# Choosing the lowest knot for a van der Waals functional

The van der Waals density functional vdW-DF gives each point a wavenumber $q_0$, computed from the density $n$ and its gradient. A fast code interpolates the functional's kernel between 16 knots in $q_0$, spaced by a constant ratio from $q_{min}$ up to $5/a_0$ ($a_0$ is the Bohr radius). Below $q_{min}$ the spline extrapolates and becomes unreliable.

The figure evaluates the formula for $q_0$ in dilute regions, with the local Fermi wavenumber $k_F=(3\pi^2n)^{1/3}$ as the measure of density. Each white curve holds the relative gradient $\kappa$ fixed.

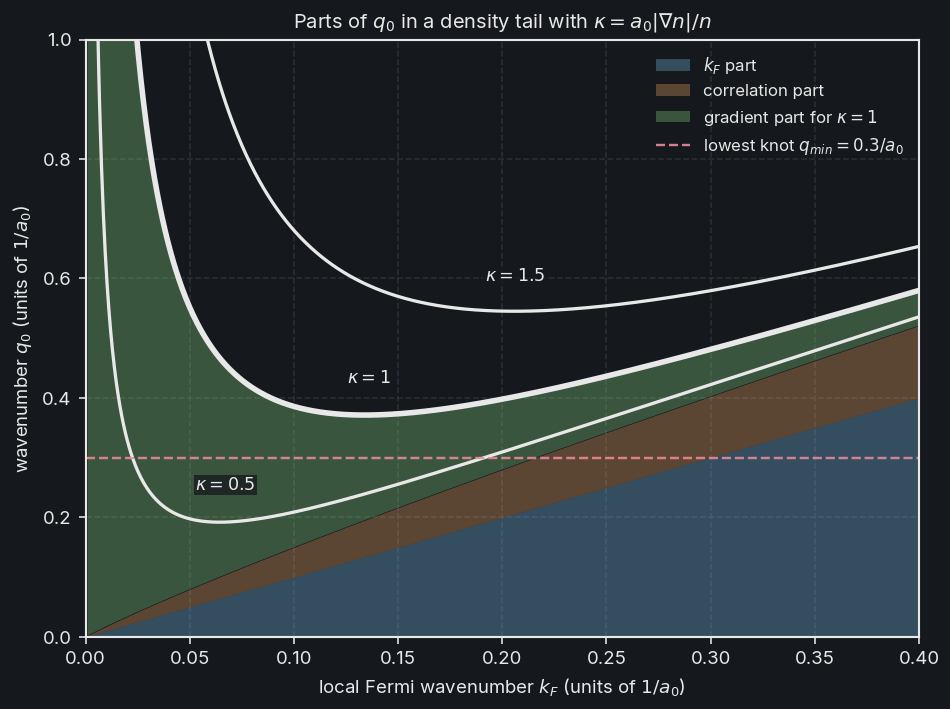

In your system, $\kappa$ is at least 0.75 wherever $k_F<0.4/a_0$, and tails with $\kappa=0.75$ do occur, covering this whole range of $k_F$. Which $q_{min}$ avoids extrapolation and keeps the 16 knots as closely spaced as possible?

- **A.** $0.10/a_0$
- **B.** $0.25/a_0$
- **C.** $0.30/a_0$
- **D.** $0.36/a_0$

**Answer: B.**

Going outward in a tail, $k_F$ falls, but $q_0$ passes through a minimum and rises again. The gradient part grows as $\kappa^2/k_F$, while the other two parts together shrink roughly in proportion to $k_F$. The minimum of such a sum is nearly proportional to $\kappa$, as the almost equal steps between the three white minima confirm. For $\kappa=0.75$, take the height halfway between the two lower minima: about $0.28/a_0$. Option B lies just below it. Larger $\kappa$ only raises $q_0$.

**Why the others fail**

- **A** is safe but wasteful. The knots must span $\ln 50$ instead of $\ln 20$, so their logarithmic spacing is 1.3 times as wide. Spline error scales as the fourth power of the spacing inside a fine mesh, which would make it almost three times as large.
- **C** is the dashed line. It clears the bold curve, but the minimum for $\kappa=0.75$ dips slightly below it.
- **D** fits just under the bold curve's minimum, so it would suit tails with $\kappa\ge1$, but not yours.